# Why does my electrode's impedance fall when I slow it to match a slow-light waveguide, and how does the trade scale?

I am laying out the travelling-wave electrode of a silicon Mach-Zehnder modulator whose grating waveguide has group index $n_g=$ 8. I want to slow the microwave with junction capacitance until it keeps pace with the light, drive it from a 50 Ω source, and reach 40 GHz with a length of 1 mm. Whenever I add capacitance, the index rises and the impedance falls by the same factor. Is that a theorem? Which dimensionless numbers control the problem, what happens when each is small or large, and where are the crossovers for my case?

## Answer

Shunt capacitance leaves the product of impedance and index unchanged, because that product is the speed of light times the series inductance per length. Sections 1 to 5 derive this and its consequences for a lossless, continuously loaded line. Sections 6 to 8 then add discrete loading and resistance, one at a time.

### 1. The invariant

Take a single quasi-TEM mode on a uniform lossless line with inductance $L$ and capacitance $C_u$ per length. Add a shunt capacitance $C$ per length, spread continuously, without changing $L$. With time dependence $e^{j\omega t}$ the telegrapher's equations are

$$\frac{dV}{dz}=-j\omega LI,\qquad \frac{dI}{dz}=-j\omega(C_u+C)V .$$

Define the microwave index $n$ and the impedance $Z=V/I$ by a forward wave proportional to $e^{-j\omega nz/c}$, where $c$ is the vacuum speed of light. The two equations become

$$Zn=cL,\qquad \frac nZ=c\,(C_u+C). \tag{1}$$

The first contains no capacitance. If $Z_u$ and $n_u$ are the values at $C=0$, then

$$\boxed{Zn=Z_un_u\equiv K},\qquad L=\frac{K}{c},\qquad C_u=\frac{n_u}{cZ_u}. \tag{2}$$

Multiplying the two relations in (1) gives $n^2=n_u^2+cKC$. Velocity matching, $n=n_g$, therefore requires $n_g\ge n_u$ and

$$\boxed{C_m=\frac{n_g^2-n_u^2}{c\,n_uZ_u},\qquad Z_m=\frac{Z_un_u}{n_g}}. \tag{3}$$

Nonmagnetic dielectrics leave $L$ unchanged, and the same conductors in vacuum have $n=1$. Thus $K$ is the impedance that the electrode would have with all dielectric removed.

**Model for the numbers.** Take thin coplanar conductors on a silicon half-space with vacuum above, and treat the silicon as a lossless dielectric of constant permittivity. With vacuum on both sides, mirror symmetry makes the electric field in the gaps tangential to the conductor plane. The same potential then satisfies the interface conditions with the silicon present, and the lower half of the capacitance is multiplied by $\varepsilon$. Hence $n_u^2=(1+\varepsilon)/2$.

The static dielectric constant $\varepsilon=$ 11.7 (compiled value at 300 K, Ioffe Institute) gives $n_u=$ 2.52. With an assumed $Z_u=$ 70 Ω, the model has $K=$ 176 Ω, $L=$ 0.588 nH/mm and $C_u=$ 0.120 pF/mm. Equation (3) gives

- $C_m=$ 1.09 pF/mm,
- $Z_m=$ 22.0 Ω.

These and all later results belong to this model electrode.

### 2. Dimensional analysis: light and heavy loading

The line equations contain three parameters, $L$, $C_u$ and $C$, with two independent dimensions. They form one dimensionless group,

$$x=\frac{C}{C_u}=\frac{cZ_uC}{n_u}.$$

Dimensional analysis makes $n/n_u$ and $Z/Z_u$ functions of $x$, and (1) fixes the functions:

$$n=n_u\sqrt{1+x},\qquad Z=\frac{Z_u}{\sqrt{1+x}}. \tag{4}$$

For **light loading**, $x\ll1$, the binomial series gives

$$\frac{n}{n_u}\simeq1+\frac x2-\frac{x^2}{8},\qquad \frac{Z}{Z_u}\simeq1-\frac x2+\frac{3x^2}{8}.$$

For **heavy loading**, $x\gg1$, expanding in $1/x$ gives

$$n\simeq c\sqrt{LC}\left(1+\frac1{2x}\right),\qquad Z\simeq\sqrt{\frac LC}\left(1-\frac1{2x}\right).$$

Here $C_u$, and with it the substrate permittivity, has dropped out of the leading term. The leading forms of the two regimes cross at $x=1$.

The added capacitance holds a fraction $p=x/(1+x)$ of the electric energy. This fraction sets the sensitivity to an error in $C$:

$$\frac{d\ln n}{d\ln C}=-\frac{d\ln Z}{d\ln C}=\frac p2 .$$

At the velocity match, $x=n_g^2/n_u^2-1$ and $p=1-n_u^2/n_g^2$, so the crossover lies at $n_g=\sqrt2\,n_u$. Two rearrangements of (3) display the leading term and its correction on either side:

$$C_m=\frac{2(n_g-n_u)}{cZ_u}\left(1+\frac{n_g-n_u}{2n_u}\right)=\frac{n_g^2}{cK}\left(1-\frac{n_u^2}{n_g^2}\right).$$

The required capacitance starts linearly in the index gap and ends quadratically in $n_g$.

In the model the crossover is at $n_g=$ 3.56, so your waveguide is on the heavy side, with $x=$ 9.08 and $p=$ 0.901. The leading heavy-loading term gives $n=$ 7.59, and its first correction brings this to 8.01.

### 3. The source resistance

Terminate the line in its own impedance $Z$, so that no wave returns from the far end. A source with open-circuit voltage $V_s$ and resistance $R_0$ launches $V_sZ/(Z+R_0)$. The new dimensionless group is $R_0/Z=n/n_*$, where

$$n_*=\frac{K}{R_0}$$

is the index at which the line matches the source. The launched voltage relative to $V_s/2$, and the reflection coefficient at the input, are

$$T=\frac{2}{1+n/n_*},\qquad \Gamma=\frac{n_*-n}{n_*+n}. \tag{5}$$

For $n\ll n_*$, $T\simeq2(1-n/n_*)$, and the source acts as a voltage source. For $n\gg n_*$, $T\simeq(2n_*/n)(1-n_*/n)$: it acts as a current source, and the launched voltage falls as $1/n$. The leading forms cross at $n=n_*$.

The model has $n_*=$ 3.53, reached with $C=$ 0.115 pF/mm. Loading further to $n_g$ gives $T=$ 0.612 and $\Gamma=$ −0.388. Restoring the line voltage then takes $1/T^2=$ 2.67 times the available source power.

Matching velocity and impedance together means $n_*=n_g$, which is a condition on the inductance:

$$L=\frac{R_0n_g}{c},\qquad C=\frac{n_g}{cR_0}\left(1-\frac{n_u^2}{n_g^2}\right). \tag{6}$$

Along this family $C$ grows linearly at large $n_g$, and it stays below $n_g/(cR_0)=$ 0.534 pF/mm for any $n_u$. Your case needs $L=$ 1.33 nH/mm, which is 2.27 times the model's value. At unchanged $n_u$ this means $Z_u=$ 159 Ω and $C=$ 0.481 pF/mm.

### 4. Length and frequency: walk-off

Treat the grating as a uniform guide that carries forward light with constant $n_g$. Let the optical phase gained per length be proportional to the local voltage across $C$, with a coefficient independent of frequency.

Light entering at time $t$ reaches $z$ at $t+n_gz/c$, where it meets a voltage proportional to $e^{j\omega t}e^{-j\omega(n-n_g)z/c}$. Averaging over the length $\ell$ gives the response per volt at the line input, normalised to 1 at zero frequency:

$$m=\frac{1-e^{-s}}{s},\qquad s=\frac{j\omega\ell}{c}(n-n_g). \tag{7}$$

For real $n$ this has modulus

$$|m|=\left|\frac{\sin u}{u}\right|,\qquad u=\frac{\omega\ell\,|n_g-n|}{2c}.$$

Length, frequency and mismatch enter through the single group $u$. For $u\ll1$, $|m|\simeq1-u^2/6$. For $u\gg1$ the response oscillates under the envelope $1/u$, with zeros at multiples of $\pi$.

Define the bandwidth by $|m|^2=1/2$. This crossover occurs at $u_0=$ 1.392, so the walk-off bandwidth is

$$f_w=\frac{u_0c}{\pi\ell\,|n_g-n|}. \tag{8}$$

At your length, the model line loaded to $n_*$ has $f_w=$ 29.7 GHz.

### 5. How much impedance must be given up?

For a target bandwidth $f$, (8) tolerates an index mismatch up to

$$\delta=\frac{u_0c}{\pi f\ell}.$$

If $\delta\ge n_g-n_u$, vanishingly light loading already meets the target. Otherwise the least admissible index is $n_g-\delta$, and the invariant gives the greatest admissible impedance:

$$Z_{\max}=\frac{K}{n_g-\delta}. \tag{9}$$

For a long or fast device, $\delta\ll n_g$, this becomes $Z_{\max}\simeq Z_m(1+\delta/n_g)$. The velocity-matched impedance is thus the limit of large $f\ell$, approached as $1/(f\ell)$.

At your target frequency, walk-off begins to demand loading at $\ell=$ 0.606 mm, where $\delta=n_g-n_u$. It pushes the impedance below $R_0$ beyond $\ell=$ 0.742 mm, where $\delta=n_g-n_*$.

At your length $\delta=$ 3.32. The lossless model then meets the target with $n=$ 4.68, $C=$ 0.294 pF/mm and $Z=$ 37.7 Ω.

### 6. Discrete loading

Now lump the capacitance into elements $Cd$ spaced by $d$ along the lossless line. The new group is the phase across one bare section, $\varphi=\omega n_ud/c$, and each element has susceptance $\omega Cd=x\varphi/Z_u$.

Choose a symmetric cell made of half an element, a bare section and another half element. The matrix giving input voltage and current in terms of output voltage and current is

$$M=S\begin{pmatrix}\cos\varphi&jZ_u\sin\varphi\\ jZ_u^{-1}\sin\varphi&\cos\varphi\end{pmatrix}S,\qquad S=\begin{pmatrix}1&0\\ jx\varphi/(2Z_u)&1\end{pmatrix}.$$

It has unit determinant, equal diagonal entries and $M_{12}=jZ_u\sin\varphi$. In the first pass band its eigenvalues are $e^{\pm j\theta}$, with $\cos\theta=M_{11}$. For the forward Bloch wave, the first row of the eigenvalue equation reads $M_{12}I=j\sin\theta\,V$. With $Z_B=V/I$ taken at the cell boundary,

$$\cos\theta=\cos\varphi-\frac{x\varphi}{2}\sin\varphi,\qquad Z_B\sin\theta=Z_u\sin\varphi. \tag{10}$$

The second relation is the discrete form of the invariant. The Bloch index is $n_B=n_u\theta/\varphi$.

**Short period.** For $\theta\ll1$, expanding the first relation to fourth order gives $\theta^2\simeq(1+x)\varphi^2+x^2\varphi^4/12$. The second gives $Z_Bn_B/K\simeq1+(\theta^2-\varphi^2)/6$. Therefore

$$n_B\simeq n_u\sqrt{1+x}\left[1+\frac{x^2\varphi^2}{24(1+x)}\right],\qquad Z_Bn_B\simeq K\left(1+\frac{x\varphi^2}{6}\right). \tag{11}$$

Both departures are quadratic in frequency and in period.

**Long period.** The pass band ends at $\cos\theta=-1$, and just beyond this edge the Bloch wave is evanescent. Half-angle identities turn the condition into $\cot(\varphi_c/2)=x\varphi_c/2$. Expanding the cotangent about $\pi/2$ for light loading and about zero for heavy loading gives

$$\varphi_c\simeq\pi(1-x)\quad(x\ll1),\qquad \varphi_c\simeq\frac{2}{\sqrt x}\left(1-\frac1{6x}\right)\quad(x\gg1).$$

The leading forms cross at $x=4/\pi^2$. The edge frequency is $f_c=c\varphi_c/(2\pi n_ud)$, which tends to $c/(\pi n_gd)$ for a heavily loaded, matched line.

With an assumed period of 50 µm and $C=C_m$, the edge lies at 247 GHz, and the heavy-loading expansion gives 247 GHz. At your target frequency $\varphi=$ 0.106. Equation (11) then puts the index 0.38 % above $n_g$ and the product 1.7 % above $K$.

### 7. Resistance

Return to continuous loading. A **conductor resistance** $r$ per length replaces $j\omega L$ by $r+j\omega L$ in the first line equation, so that

$$Zn=K\left(1-j\frac{\omega_r}{\omega}\right),\qquad \omega_r=\frac rL .$$

The product is still independent of $C$, but it depends on frequency. Its modulus is $K[1+\omega_r^2/(2\omega^2)]$ for $\omega\gg\omega_r$ and $K(\omega_r/\omega)[1+\omega^2/(2\omega_r^2)]$ for $\omega\ll\omega_r$. An assumed constant $r=$ 5 Ω/mm puts the crossover at 1.35 GHz. From here on, set $r=0$.

A **resistance in series with the junction** gives the added branch a time constant $\tau$ and replaces $C$ by $C/(1+jw)$, where $w=\omega\tau$. The first line equation is untouched, so $Zn=K$ holds for the now complex $Z$ and $n$, with

$$n=n_u\sqrt{\frac{1+x+jw}{1+jw}}. \tag{12}$$

Take the root with positive real part. The amplitude attenuation per length is $\alpha=-(\omega/c)\operatorname{Im}n$. The pole and zero under the root place the crossovers at $w=1$ and $w=1+x$.

**Low frequency, $w\ll1$.** Write $n_0$ and $Z_0$ for the values in (4). Expanding $n/n_0=[1-jpw/(1+jw)]^{1/2}$ gives

$$\frac{n}{n_0}\simeq1-\frac{jpw}{2}-\frac p2\left(1-\frac p4\right)w^2+\frac{jp}{2}\left(1-\frac p2+\frac{p^2}{8}\right)w^3. \tag{13}$$

The leading attenuation is $\alpha=pn_0\omega^2\tau/(2c)=\omega^2\tau CZ_0/2$.

**Intermediate frequency, $1\ll w\ll x$.** This window requires heavy loading. In it,

$$n\simeq n_u\sqrt{\frac{x}{jw}}\left(1+\frac{j}{2w}+\frac{jw}{2x}\right),$$

so the line is diffusive and $\alpha\propto\sqrt\omega$.

**High frequency, $w\gg1+x$.** The resistance isolates the junction, and

$$\frac{n}{n_u}\simeq1-\frac{jx}{2w}+\frac{x(4+x)}{8w^2}.$$

The index returns to $n_u$ and the attenuation saturates at $Z_uC/(2\tau)$.

### 8. Bandwidth of the velocity-matched line

Keep the termination equal to the complex $Z$ at each frequency, and keep the response referred to the voltage at the line input. The voltage across the capacitance is the line voltage divided by $1+jw$. With $s=a+jb$ from (7) and (12), so that $a=\alpha\ell$,

$$|m|^2=\frac{1-2e^{-a}\cos b+e^{-2a}}{(1+w^2)(a^2+b^2)}. \tag{14}$$

For $n_0=n_g$ this depends on $w$, $p$ and the ratio of optical transit time to junction time constant, $\Lambda=n_g\ell/(c\tau)$.

**Short line, $\Lambda\ll1$.** To first order in $s$, $|m|^2\simeq(1-a)/(1+w^2)$. Setting this to $1/2$ gives the bandwidth

$$f_3\simeq\frac{1-\alpha_1\ell}{2\pi\tau},$$

where $\alpha_1$ is the attenuation at $w=1$.

**Long line, $\Lambda p\gg1$.** The bandwidth now falls at small $w$, where (13) gives

$$a\simeq\frac{\Lambda pw^2}{2}\left[1-\left(1-\frac p2+\frac{p^2}{8}\right)w^2\right],\qquad b\simeq-\frac{\Lambda pw^3}{2}\left(1-\frac p4\right).$$

At leading order $|m|=(1-e^{-a})/a$, which equals $1/\sqrt2$ at $a_0=$ 0.7384. Hence $w^2=\ell_\tau/\ell$, with

$$\ell_\tau=\frac{2a_0c\tau}{p\,n_g}.$$

The leading short-line and long-line forms cross at this length. For the correction, expand (14) about $a=a_0$, $b=0$, $w=0$:

$$\ln\left(2|m|^2\right)\simeq-w^2-2h\,\frac{a-a_0}{a_0}-k\,\frac{b^2}{a_0^2},$$

$$h=1-\frac{a_0}{e^{a_0}-1},\qquad k=1-\frac{a_0^2}{4\sinh^2(a_0/2)}.$$

Inserting $a$ and $b$ and setting the logarithm to zero gives

$$f_3\simeq\frac{1}{2\pi\tau}\sqrt{\frac{\ell_\tau}{\ell}}\left(1-\kappa\frac{\ell_\tau}{\ell}\right), \tag{15}$$

$$\kappa=\frac{1+k(1-p/4)^2}{4h}-\frac12\left(1-\frac p2+\frac{p^2}{8}\right).$$

An assumed $\tau=$ 1 ps gives $1/(2\pi\tau)=$ 159 GHz and $\ell_\tau=$ 0.0614 mm, with $\kappa=$ 0.466.

**Which match gives more bandwidth?** Compare with the line loaded to $n_*$, at the same $\tau$. Its walk-off bandwidth falls as $1/\ell$, whereas (15) falls as $\ell^{-1/2}$. Equation (8), derived for $\tau=0$, and the leading term of (15), derived for $\omega\tau\ll1$, cross at

$$\ell_\times=\frac{2u_0^2\,p\,n_g\,c\tau}{a_0\,(n_g-n_*)^2}.$$

Here $p$ is that of the velocity-matched line, and the model gives 0.567 mm. With $\tau$ kept in both lines, the bandwidths from (14) are equal at the shorter length 0.40 mm, where $\omega\tau=$ 0.37. The table lists bandwidths in GHz, from the numerical root of (14) and from the limiting formulas.

| Length (mm) | $n_0=n_g$, root of (14) | $n_0=n_g$, formula (15) | $n_0=n_*$, root of (14) | $n_0=n_*$, formula (8) |
|---|---|---|---|---|
| 0.2 | 77.6 | 75.6 | 90.3 | 148 |
| 1 | 38.4 | 38.3 | 27.2 | 29.7 |
| 5 | 17.5 | 17.5 | 5.85 | 5.94 |

At the shortest length the impedance-matched line has the greater bandwidth. At the other two the velocity-matched line has it.

The bandwidths from (14) cross at 0.40 mm, and beyond that length the velocity-matched line pulls ahead, falling roughly as $\ell^{-1/2}$ while the impedance-matched line approaches $1/\ell$. The figure plots both against length at $n_g=$ 8 and $\tau=$ 1 ps, together with the limiting formulas (15) and (8), which they approach for long lines. At your length of 1 mm, the velocity-matched line reaches 38.4 GHz, just short of the 40 GHz target, and the impedance-matched line reaches 27.2 GHz.

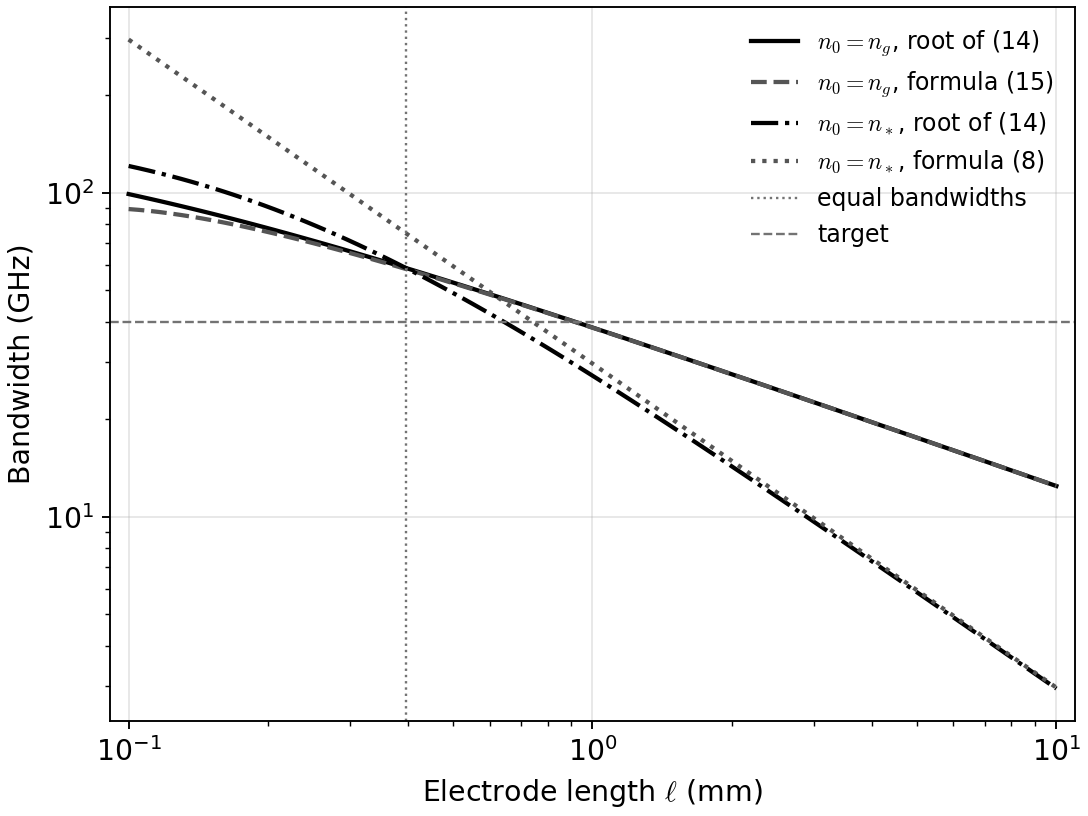

### 9. Where your case sits

| Ratio | Below 1 | Above 1 | Model value at $n_0=n_g$ |
|---|---|---|---|
| $C/C_u$ | bare line sets the index | loading sets the index | 9.08 |
| $n_g/n_*$ | source fixes the voltage | source fixes the current | 2.27 |
| $f/f_c$ | first pass band | stop band begins | 0.162 |
| $\omega\tau$ | added branch capacitive | added branch resistive | 0.251 |
| $\ell/\ell_\tau$ | junction charging limits bandwidth | attenuation limits bandwidth | 16.3 |

The velocity-matched model electrode is heavily loaded, lies below the source impedance, operates in its first pass band and is limited by attenuation.

At fixed $K$, $n_u$ and $R_0$, and for $n_g$ large compared with both $n_u$ and $n_*$, the matching capacitance grows as $n_g^2$, while the impedance and the launched voltage each fall as $1/n_g$. For lossless discrete loading at fixed $d$, the band edge also falls as $1/n_g$. For continuous loading at fixed $\tau$, with $r=0$, the long-line bandwidth (15) falls as $(n_g\ell)^{-1/2}$. Recovering the source impedance at the velocity match requires raising the inductance per length to $R_0n_g/c$.